# Appendix A. Transmission notch of an open via stub

## A.1 Premises and conventions

A plated via that is joined to a signal line at one end and continues, unconnected, through the core of a package substrate forms an open stub in parallel with that line. The transmission past the stub is derived here from five premises, which define the range of validity of the results.

1. **Uniform stub.** The via barrel and its return conductor form a uniform two-conductor transmission line of length $s$. It carries a single mode, described by a voltage and a current. Its series inductance $L'$ and shunt capacitance $C'$ per unit length are positive and independent of frequency.
2. **No loss.** Neither the stub nor the signal line has series resistance or shunt conductance, and nothing radiates.
3. **Open end.** The current vanishes at the far end of the stub. Section A.8 replaces this premise by a capacitive termination.
4. **Point junction.** The stub and the two halves of the signal line meet at a node that stores neither charge nor magnetic flux. The three branches therefore share one voltage, and the currents leaving the node sum to zero.
5. **Matched line.** Both halves of the signal line have the same real characteristic impedance $Z_0$. The source and the load also have impedance $Z_0$, so a wave that leaves the junction along the signal line does not return.

Voltages and currents are peak-value phasors with time dependence $e^{j\omega t}$, where $j^2=-1$ and $\omega=2\pi f>0$. A wave travelling towards increasing $z$ then varies as $e^{-j\beta z}$ with $\beta>0$. Port 1 is on the source side and port 2 on the load side. Scattering parameters are referred to $Z_0$, with both reference planes at the junction. Moving a reference plane along the lossless line multiplies them by phase factors and leaves their magnitudes unchanged.

The characteristic impedance $Z_s$ and the effective relative permittivity $\varepsilon$ of the stub are defined by

$$
Z_s=\sqrt{\frac{L'}{C'}},\qquad \varepsilon=c^2L'C', \tag{A1}
$$

where $c$ is the speed of light in vacuum.

## A.2 Line parameters of a coaxial via

To connect $Z_s$ and $\varepsilon$ with a geometry, take the barrel to be a perfectly conducting cylinder of outer radius $a$ inside a coaxial, perfectly conducting return of inner radius $b$. The space between them holds a homogeneous, nonmagnetic dielectric of relative permittivity $\varepsilon_r$. The mode is the transverse electromagnetic one, whose fields in each cross-section are those of the static problem.

A charge $Q'$ per unit length on the barrel produces, by Gauss's law, the radial field $Q'/(2\pi\varepsilon_0\varepsilon_r r)$ at radius $r$. Its integral from $a$ to $b$ is the voltage $Q'/C'$. A current $I$ on the barrel produces, by Ampère's law, the azimuthal flux density $\mu_0I/(2\pi r)$. Its integral over the same interval is the flux per unit length $L'I$. Hence

$$
C'=\frac{2\pi\varepsilon_0\varepsilon_r}{\ln(b/a)},\qquad L'=\frac{\mu_0}{2\pi}\ln\frac{b}{a}. \tag{A2}
$$

The logarithm cancels in the product $L'C'$. With $\mu_0\varepsilon_0c^2=1$, the definitions (A1) give

$$
\varepsilon=\varepsilon_r,\qquad Z_s=\frac{1}{2\pi}\sqrt{\frac{\mu_0}{\varepsilon_0\varepsilon_r}}\,\ln\frac{b}{a}. \tag{A3}
$$

These expressions are used in the numerical illustration. Sections A.3 to A.8 hold for any cross-section that satisfies the premises.

## A.3 Voltage and current on the stub

Let $z$ run along the stub from the junction at $z=0$ to the open end at $z=s$, and count the barrel current $I(z)$ as positive towards increasing $z$. Across a slice of length $dz$, Faraday's law gives the voltage drop $j\omega L'I\,dz$. Charge conservation requires the current to fall by the charging current $j\omega C'V\,dz$. These two statements are the telegrapher's equations,

$$
\frac{dV}{dz}=-j\omega L'I,\qquad \frac{dI}{dz}=-j\omega C'V. \tag{A4}
$$

Differentiating the first and inserting the second gives $d^{2}V/dz^{2}=-\beta^{2}V$, with $\beta=\omega\sqrt{L'C'}=\omega\sqrt{\varepsilon}/c$. The general solution is a sum of two counter-propagating waves. The current follows from the first of Eqs. (A4), because $\beta/(\omega L')=1/Z_s$:

$$
V=V^+e^{-j\beta z}+V^-e^{j\beta z},\qquad I=\frac{V^+e^{-j\beta z}-V^-e^{j\beta z}}{Z_s}. \tag{A5}
$$

Each wave travels at the speed $c/\sqrt{\varepsilon}$. The one-way transit time $\tau$ and the electrical length $q$ of the stub are therefore

$$
\tau=\frac{s\sqrt{\varepsilon}}{c},\qquad q=\beta s=\omega\tau=\frac{2\pi fs\sqrt{\varepsilon}}{c}. \tag{A6}
$$

Premise 3 sets $I(s)=0$, so that $V^-e^{jq}=V^+e^{-jq}$. The two waves have equal voltages at the open end, which means that the end reflects with coefficient $+1$. Write $V_e=V(s)=2e^{-jq}V^+$ for the end voltage. Then $V^\pm=\tfrac{1}{2}e^{\pm jq}V_e$, and Eq. (A5) becomes a standing wave:

$$
V(z)=V_e\cos[\beta(s-z)],\qquad I(z)=j\frac{V_e}{Z_s}\sin[\beta(s-z)]. \tag{A7}
$$

At the junction the stub has the voltage $V_e\cos q$ and draws the current $j(V_e/Z_s)\sin q$. For $\cos q\neq0$ its input admittance is

$$
Y=\frac{I(0)}{V(0)}=\frac{j\tan q}{Z_s}=j\omega C's\,\frac{\tan q}{q}, \tag{A8}
$$

where the last form uses $\tau/Z_s=C's$. As $f\to0$ the ratio $\tan q/q$ tends to 1, and the stub acts as its total capacitance $C's$. As $q$ approaches $\pi/2$ the magnitude of the admittance grows without bound.

## A.4 Scattering at the junction

Let a wave of voltage $V_i$ arrive from port 1. It produces a reflected wave $V_r$ and a transmitted wave $V_t$, all three taken at the junction. By premise 5 no wave arrives from port 2, so $S_{11}=V_r/V_i$ and $S_{21}=V_t/V_i$.

On the source side the voltage is $V_i+V_r$ and the current into the node is $(V_i-V_r)/Z_0$. On the load side the voltage is $V_t$ and the current out of the node is $V_t/Z_0$. With the stub values from Eq. (A7), premise 4 gives

$$
V_i+V_r=V_t=V_e\cos q, \tag{A9}
$$

$$
\frac{V_i-V_r}{Z_0}=\frac{V_t}{Z_0}+j\frac{V_e}{Z_s}\sin q. \tag{A10}
$$

Define the dimensionless coupling parameter

$$
\kappa=\frac{Z_0}{2Z_s}. \tag{A11}
$$

It is the ratio of $Z_0/2$, the impedance of the two halves of the signal line in parallel, to the impedance of the stub. Multiply Eq. (A10) by $Z_0$ and eliminate $V_r=V_t-V_i$. The result is $2(V_i-V_t)=2j\kappa V_e\sin q$. Substituting $V_t=V_e\cos q$ then yields

$$
\frac{V_e}{V_i}=\frac{1}{\cos q+j\kappa\sin q}. \tag{A12}
$$

The denominator has the squared magnitude $\cos^2q+\kappa^2\sin^2q$. This is positive for every real $q$, since $\kappa>0$ and the sine and cosine have no common zero. The solution is thus finite at every frequency, including those at which $Y$ diverges. Equation (A9) now gives

$$
S_{21}=\frac{\cos q}{\cos q+j\kappa\sin q},\qquad S_{11}=S_{21}-1=\frac{-j\kappa\sin q}{\cos q+j\kappa\sin q}. \tag{A13}
$$

Exchanging the ports leaves the circuit unchanged, so $S_{12}=S_{21}$ and $S_{22}=S_{11}$. For $\cos q\neq0$, division by $\cos q$ gives $S_{21}=1/(1+j\kappa\tan q)$. Its magnitude is the required transmission law:

$$
\boxed{\,|S_{21}|=\frac{1}{\sqrt{1+\left[\dfrac{Z_0\tan q}{2Z_s}\right]^2}},\qquad q=\frac{2\pi fs\sqrt{\varepsilon}}{c}\,} \tag{A14}
$$

The squared magnitudes of the two numerators in Eq. (A13) add up to that of their common denominator. Therefore

$$
|S_{11}|^2+|S_{21}|^2=1, \tag{A15}
$$

and the power missing from the transmitted wave is returned towards the source.

## A.5 Position and width of the notches

By Eq. (A13), $S_{21}$ vanishes if and only if $\cos q=0$, that is, at $q=(2m-1)\pi/2$ with $m$ a positive integer. Solving Eq. (A6) for the frequency gives the notch frequencies

$$
\boxed{\,f_1=\frac{c}{4s\sqrt{\varepsilon}}=\frac{1}{4\tau},\qquad f_m=(2m-1)f_1\,} \tag{A16}
$$

At the first notch the wavelength on the stub, $c/(f_1\sqrt{\varepsilon})$, equals $4s$: the stub is a quarter of a wavelength long. At fixed $s$ and $\varepsilon$ the notch frequencies do not depend on $Z_0$ or $Z_s$. Since $q=(\pi/2)f/f_1$, the magnitude (A14) has the period $2f_1$ and is symmetric about each notch. At even multiples of $f_1$ the sine vanishes, the stub draws no current from the junction, and $S_{21}=1$.

The state of the stub at the first notch follows from Eqs. (A7), (A12) and (A13) with $q=\pi/2$:

$$
V(0)=0,\qquad S_{11}=-1,\qquad V_e=-j\frac{V_i}{\kappa},\qquad I(0)=\frac{2}{Z_0}V_i. \tag{A17}
$$

The junction has zero voltage while the stub draws twice the current of the incident wave. The open end has thus been transformed into a short circuit across the signal line.

To find the width of the notch, define the insertion loss in decibels,

$$
\Lambda=-10\log_{10}\left(|S_{21}|^2\right)=10\log_{10}\left(1+\kappa^2\tan^2q\right). \tag{A18}
$$

Choose a level $\Lambda_0>0$ and put $u=\sqrt{10^{\Lambda_0/10}-1}$. The loss exceeds $\Lambda_0$ where $|\tan q|>u/\kappa$. Within the first period, $0<q<\pi$, this is the interval from $\arctan(u/\kappa)$ to $\pi-\arctan(u/\kappa)$. The identity $\arctan x+\arctan(1/x)=\pi/2$, valid for $x>0$, places its ends at $q=\pi/2\pm\arctan(\kappa/u)$. The edge frequencies and the width are then

$$
f_\pm=f_1\left[1\pm\frac{2}{\pi}\arctan\frac{\kappa}{u}\right],\qquad \Delta f=f_+-f_-=\frac{4f_1}{\pi}\arctan\frac{\kappa}{u}. \tag{A19}
$$

The half-power edges, where $|S_{21}|^2=1/2$, correspond to $u=1$. The transit time thus fixes the position of the notch, and the impedance ratio fixes its relative width. Lowering $Z_s$ at fixed $Z_0$ and $\tau$ raises $\kappa$ and widens the notch.

Equation (A18) also limits the length of the stub. On $0\le q<\pi/2$ the loss rises monotonically from zero to infinity. It therefore stays at or below $\Lambda_0$ throughout a band $0<f\le f_{\max}$ if and only if $q\le\arctan(u/\kappa)$ at $f_{\max}$. By Eq. (A6) this condition reads

$$
s\le s_{\max}=\frac{c}{2\pi f_{\max}\sqrt{\varepsilon}}\arctan\frac{u}{\kappa}. \tag{A20}
$$

## A.6 The notch as a sum of echoes

The same transmission follows from tracing the waves one reflection at a time. A wave on a line of impedance $Z$ that meets a load $Z_L$ is reflected with the voltage coefficient $(Z_L-Z)/(Z_L+Z)$, as follows from imposing $V=Z_LI$ on a pair of waves of the form (A5). The voltage at the load is the incident voltage times one plus this coefficient.

Before any echo has returned, the incident wave sees the outgoing line and the stub in parallel, $Z_L=Z_0Z_s/(Z_0+Z_s)$. It launches into each of them a wave of relative amplitude $T$. A wave returning along the stub sees $Z_L=Z_0/2$ and is reflected with a coefficient $\rho$. The rule above gives

$$
T=\frac{2Z_s}{2Z_s+Z_0}=\frac{1}{1+\kappa},\qquad \rho=\frac{Z_0/2-Z_s}{Z_0/2+Z_s}=\frac{\kappa-1}{\kappa+1}. \tag{A21}
$$

Each returning wave sends the fraction $1+\rho$ of its voltage towards port 2. Each round trip on the stub, including the reflection at the open end, multiplies the amplitude by $w=e^{-2jq}$. The $n$th echo has made $n$ round trips and $n-1$ reflections at the junction. Because $|\rho|<1$ for $\kappa>0$, the geometric series of echoes converges:

$$
S_{21}=T\left[1+(1+\rho)\sum_{n=1}^{\infty}\rho^{\,n-1}w^n\right]=T\,\frac{1+w}{1-\rho w}. \tag{A22}
$$

Inserting Eq. (A21) turns the last form into $(1+w)/[(1+w)+\kappa(1-w)]$. Multiplying numerator and denominator by $e^{jq}/2$ recovers Eq. (A13). At $f_1$ the round trip $2\tau$ lasts half a period, so $w=-1$. The echoes then sum to $-T$ and cancel the directly transmitted wave, whatever the value of $\kappa$.

The coefficients $T$ and $\rho$ do not depend on frequency, and $w=e^{-2j\omega\tau}$ represents a delay by $2\tau$. Equation (A22) therefore also gives the response to a unit voltage step that reaches the junction at $t=0$. During $2n\tau<t<2(n+1)\tau$ the output contains the direct wave and $n$ echoes. Summing the finite series with $(1+\rho)/(1-\rho)=\kappa$ gives the output level

$$
v_n=T\left[1+\kappa\left(1-\rho^{\,n}\right)\right]=1-\frac{\kappa}{1+\kappa}\,\rho^{\,n}, \tag{A23}
$$

with $v_0=T$. The output approaches 1 from below when $Z_s<Z_0/2$, for which $\rho>0$. It alternates about 1 when $Z_s>Z_0/2$, for which $\rho<0$.

## A.7 Group delay and stored energy

Between notches, $S_{21}=1/(1+j\kappa\tan q)$ has the phase $\varphi=-\arctan(\kappa\tan q)$. Differentiating with $dq/d\omega=\tau$ gives the group delay

$$
\tau_g=-\frac{d\varphi}{d\omega}=\frac{\kappa\tau}{\cos^2q+\kappa^2\sin^2q}. \tag{A24}
$$

As $f\to0$ it tends to $\kappa\tau=(Z_0/2)\,C's$, the time constant for charging the stub capacitance through the two halves of the signal line. On approaching a notch from either side it tends to $\tau/\kappa$.

The time-averaged energy per unit length of the stub is $(C'|V|^2+L'|I|^2)/4$. Since $L'/Z_s^2=C'$, the squared cosine and sine from Eq. (A7) add to one, and the stored energy is $W=C's|V_e|^2/4$. The incident power is $P=|V_i|^2/(2Z_0)$. With Eq. (A12),

$$
\frac{W}{P}=\frac{Z_0C's}{2}\left|\frac{V_e}{V_i}\right|^2=\tau_g. \tag{A25}
$$

The delay added by the stub equals the energy stored in it per unit of incident power.

## A.8 A capacitance at the end of the stub

Now replace premise 3 by a lumped, frequency-independent capacitance $C_e>0$ between the end of the barrel and the return conductor, representing a via pad. The end condition becomes $I(s)=j\omega C_eV(s)$.

Adding a constant $\delta$ to the arguments of the cosine and sine in Eq. (A7) leaves Eqs. (A4) satisfied. The ratio of current to voltage at the end is then $j\tan\delta/Z_s$, so the new condition is met by $\tan\delta=\omega C_eZ_s$. With the capacitance ratio $g=C_e/(C's)$ this reads $\delta=\arctan(gq)$. The junction equations (A9) and (A10) keep their form, with $q+\delta$ in place of $q$, and so does Eq. (A14). The first notch moves to the electrical length $q_c$ that solves

$$
q_c+\arctan(gq_c)=\frac{\pi}{2}. \tag{A26}
$$

The left side increases monotonically from zero without bound, so the root is unique. Because $0<\arctan x<x$ for $x>0$, the root satisfies $q_c<\pi/2<(1+g)q_c$. The shifted notch frequency $f_c=2q_cf_1/\pi$ is therefore bracketed by

$$
\frac{f_1}{1+g}<f_c<f_1. \tag{A27}
$$

The end capacitance lowers the notch frequency, and the transmission at the shifted notch is still zero.

## A.9 Numerical illustration: a core-via stub in a flip-chip substrate

Consider a stub of length $s$ = 0.8 mm through the core of a flip-chip substrate, attached to a line with $Z_0$ = 50 Ω. The via is represented by the coaxial model of Section A.2, with an assumed relative permittivity $\varepsilon_r$ = 4.0, an assumed barrel radius $a$ = 0.075 mm and an assumed return radius $b$ = 0.25 mm. All results below are those of this model.

Equations (A2) and (A3) give $L'$ = 241 nH/m, $C'$ = 185 pF/m and $Z_s$ = 36.1 Ω, so that $\kappa$ = 0.693. The total capacitance of the stub is 148 fF, and its transit time is $\tau$ = 5.34 ps. By Eq. (A16) the first notch lies at

**$f_1$ = 46.8 GHz.**

By Eq. (A19) its half-power edges are at 28.8 GHz and 64.9 GHz, a width of 36.1 GHz. Equations (A14) and (A18) give the following values on both sides of the notch.

| $f$ (GHz) | $q$ (rad) | Magnitude of $S_{21}$ | $\Lambda$ (dB) |
|---|---|---|---|
| 7.0 | 0.235 | 0.987 | 0.118 |
| 14.0 | 0.469 | 0.943 | 0.506 |
| 28.0 | 0.939 | 0.726 | 2.78 |
| 42.0 | 1.41 | 0.230 | 12.8 |
| 56.0 | 1.88 | 0.416 | 7.61 |

The low-frequency group delay is $\kappa\tau$ = 3.70 ps. The junction reflects returning waves with $\rho$ = −0.182. By Eq. (A23), a unit step first appears at the output with the level 0.591 and overshoots to 1.07 when the first echo arrives 10.7 ps later.

An assumed pad capacitance $C_e$ = 15 fF gives $g$ = 0.101. The root of Eq. (A26) then places the notch at $f_c$ = 42.56 GHz, between the bounds 42.53 GHz and 46.84 GHz of Eq. (A27).

Finally, return to the open end and require an insertion loss of at most $\Lambda_0$ = 1 dB up to $f_{\max}$ = 28 GHz. The stub violates this requirement, with a loss of 2.78 dB at $f_{\max}$, although its first notch lies above the band. Equation (A20) gives $s_{\max}$ = 0.540 mm. The stub must therefore be shortened by at least 0.260 mm, which moves its first notch to 69.4 GHz or higher.

Compared with the open stub of length $s$ = 0.8 mm, the same stub with the pad $C_e$ = 15 fF has its notch at a lower frequency, and the open stub shortened to $s_{\max}$ has it at a higher one. The figure shows $|S_{21}|$ against frequency for these three cases at fixed $\kappa$ = 0.693 and $\varepsilon$ = 4.0. Each curve falls below the horizontal line, which marks a loss of $\Lambda_0$ = 1 dB, well before its notch, and only that of the shortened stub stays above the line up to $f_{\max}$ = 28 GHz.

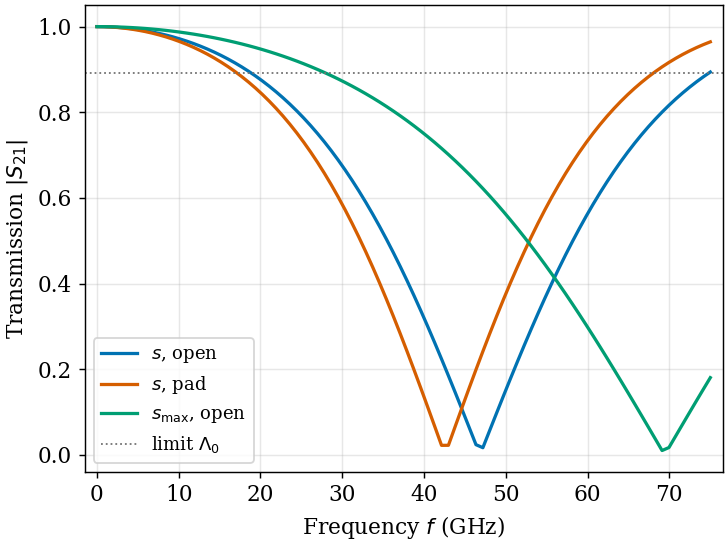

